Tunnelling front in a charge-trap nitride: limits and scaling

The annotated result. Electron traps of one energy fill a nitride uniformly behind a tunnel oxide of thickness d. After a time t they are emptied to the depth

x_f(t) = [ln(t/t0) − 2 k_ox d]/(2 k_N),

measured from the oxide–nitride interface. The front advances by ln(10)/(2 k_N) per decade of time.

[1] Beside "k_N" and "k_ox": what is being assumed

Let E_t be the trap depth below the nitride conduction-band edge and Δ the height of the oxide edge above the nitride edge. With flat bands, the decay constants are

k_N = √2 √(m_N E_t)/ħ,  k_ox = √2 √[m_ox (E_t + Δ)]/ħ.

The WKB exponent for a trap at depth x is 2 k_N x + 2 k_ox d. With a constant attempt time t0, its emptying time is therefore

τ(x) = t0 exp(2 k_ox d + 2 k_N x).

The silicon edge lies Φ below the nitride edge. We take E_t < Φ, so that the trap faces silicon conduction states, and take these states as empty. Thermal emission, retrapping and changes of the bands during discharge are left out.

[2] Beside "emptied": the front has a shape

Each trap keeps the occupation exp(−t/τ). Setting τ(x_f) = t gives the stated x_f, and the profile becomes

n/n0 = exp{−exp[−2 k_N (x − x_f)]}.

At x_f the occupation is thus 1/e, not zero. From occupation 1/10 to 9/10 the profile extends over

W = ln[ln 10/ln(10/9)]/(2 k_N),

provided both points lie in the nitride. W does not depend on time: the front moves without spreading.

[3] Beside the whole formula: dimensional analysis

The nine inputs t, t0, d, L, m_N, m_ox, E_t, Δ and ħ, with L the nitride thickness, contain three independent dimensions. They form six dimensionless groups. The rate law combines them into two:

s = t/t_d, with t_d = t0 exp(2 k_ox d),
A = 2 k_N L.

Define the equivalent emptied depth Λ as the lost charge divided by the initial charge density. Substituting u = s exp(−2 k_N x) in its integral gives

2 k_N Λ = B(s) − B(w), w = s exp(−A),
B(z) = ∫₀^z (1 − e^(−u))/u du.

[4] Beside "After a time t": small and large t

Early, s ≪ 1. Expanding the integrand gives

2 k_N Λ = (s − w) − (s² − w²)/4 + …

The loss is linear in time, and x_f is negative: no front has entered the nitride.

Intermediate, s ≫ 1 and w ≪ 1. Integration by parts, with ∫₀^∞ e^(−u) ln u du = −γ, gives B(s) = ln s + γ + ∫_s^∞ e^(−u)/u du. The last integral is smaller than e^(−s)/s. Hence

Λ = x_f + (γ − w)/(2 k_N) + …

where γ is Euler's constant. The lost charge corresponds to a slightly greater depth than x_f.

Late, w ≫ 1 at fixed A. The remaining charge obeys

2 k_N (L − Λ) = (e^(−w)/w)(1 − 1/w + …).

The crossovers lie at t = t_d and t_L = t_d e^A. Differentiation covers all three regimes:

dΛ/d(ln t) = (e^(−w) − e^(−s))/(2 k_N).

The logarithmic rate thus switches on at t_d and off at t_L. The early line s and the logarithm ln s + γ never meet, because s − ln s ≥ 1 > γ; their gap is smallest at s = 1, which marks the crossover.

Over what span of time does the emptied depth follow the logarithmic law? The full 2 k_N Λ is plotted against s = t/t_d at fixed A = 10, together with ln s + γ. The full curve rises from near zero around t_d, joins the logarithmic line between the two crossovers, and levels off at A beyond t_L, where the line runs on.

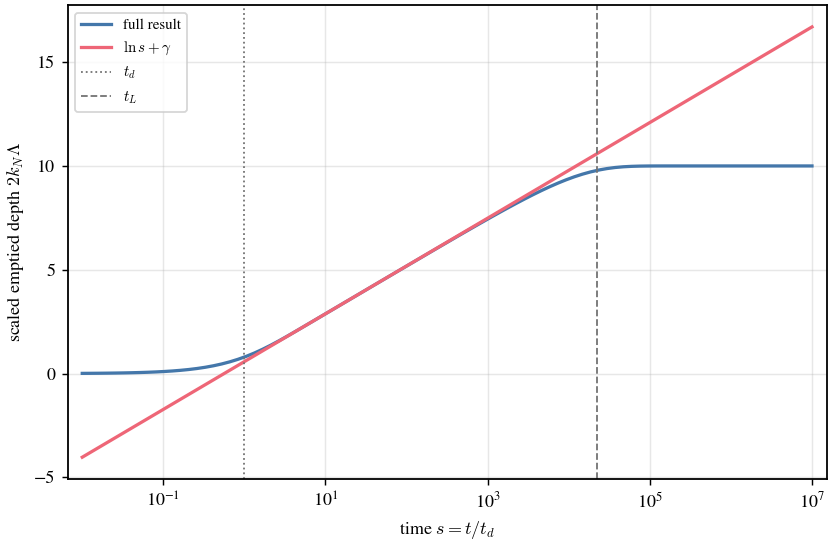

Changing t0 at fixed t is the same study read backwards, since s ∝ t/t0. A tenfold larger t0 sets x_f back by one decade step.

[5] Beside "d": thin and thick oxide

At fixed t the front depth is linear in d, with slope −k_ox/k_N. For 2 k_ox d ≪ 1 the delay is t_d = t0(1 + 2 k_ox d + …); this regime ends near d = 1/(2 k_ox). The front sits at the interface when

d_c = ln(t/t0)/(2 k_ox).

For d well above d_c and A ≫ 1, s = exp[−2 k_ox (d − d_c)] is small and 2 k_N Λ = s − s²/4 + …: the loss falls exponentially with added oxide.

[6] Beside "nitride": thin and thick L

For s ≫ 1, a layer much thicker than x_f on the scale 1/(2 k_N) loses a charge independent of L, apart from the term −w in comment 4. A layer thinner than x_f by many such lengths is in the late regime. The crossover is L = x_f.

If A ≪ 1 at fixed s, the emptying times are nearly equal and there is no separate front. Expanding the occupation to first order in x gives

Λ/L = 1 − e^(−s) − (A/2) s e^(−s) + …

[7] Beside "of one energy": shallow and deep traps

For E_t ≪ Δ,

k_ox = (√2/ħ) √(m_ox Δ) [1 + E_t/(2Δ) + …],

while 1/k_N grows as E_t^(−1/2). For E_t ≫ Δ, which requires Δ ≪ Φ,

k_ox/k_N = √(m_ox/m_N) [1 + Δ/(2E_t) + …].

The crossover is E_t = Δ. Read at fixed E_t, the same expansions give the large-Δ and small-Δ regimes. A small energy change δE moves the front by

δx_f = −δE {x_f/(2E_t) + k_ox d/[2 k_N (E_t + Δ)]}.

[8] Beside the masses hidden in k

Since k_N ∝ √m_N, x_f scales as m_N^(−1/2). A light m_N leads to A ≪ 1 and the single decay of comment 6; a heavy one gives A ≫ 1 and a step that shrinks. The front reaches L at the mass m_N (x_f/L)².

The oxide mass enters through 2 k_ox d ∝ √m_ox. A light m_ox gives the thin-oxide expansion of comment 5, a heavy one the early regime. The boundary s = 1 lies at the mass m_ox [ln(t/t0)/(2 k_ox d)]².

[9] Numbers for a SONOS model

Given: d = 2 nm, E_t = 1.5 eV, t = 10⁸ s.
Assumed: Δ = 1 eV, Φ = 2 eV, m_N = 0.5 m_e, m_ox = 0.5 m_e, t0 = 10⁻¹³ s, L = 6 nm.

These assumptions make the following values those of the model:

k_N = 4.44 nm⁻¹; k_ox = 5.73 nm⁻¹
Oxide delay t_d = 8.92 × 10⁻⁴ s
Advance per decade = 0.259 nm
Front depth x_f = 2.87 nm
Profile width W = 0.348 nm
Equivalent emptied depth Λ = 2.93 nm
Fraction of charge lost Λ/L = 0.489
Far-side crossover t_L = 1.18 × 10²⁰ s

The parameter crossovers at this t, each with the other inputs held fixed, are:

Oxide thickness for x_f = 0: 4.22 nm
End of the thin-oxide expansion: 0.0873 nm
Trap depth for x_f = L: 0.496 eV
Trap depth for x_f = 0: 10.1 eV
Nitride mass for x_f = L: 0.114 m_e
Oxide mass for x_f = 0: 2.23 m_e

The trap depth for x_f = 0 exceeds Φ. In this model, no trap depth allowed by comment 1 keeps the front out of the nitride until t. Deepening the traps by 0.1 eV draws it back by 0.147 nm to first order.

Setting d = 0 in the formula puts the front at 5.45 nm, still inside the nitride. The present case therefore belongs to the intermediate regime, t_d < t < t_L, where each further decade empties another 0.259 nm.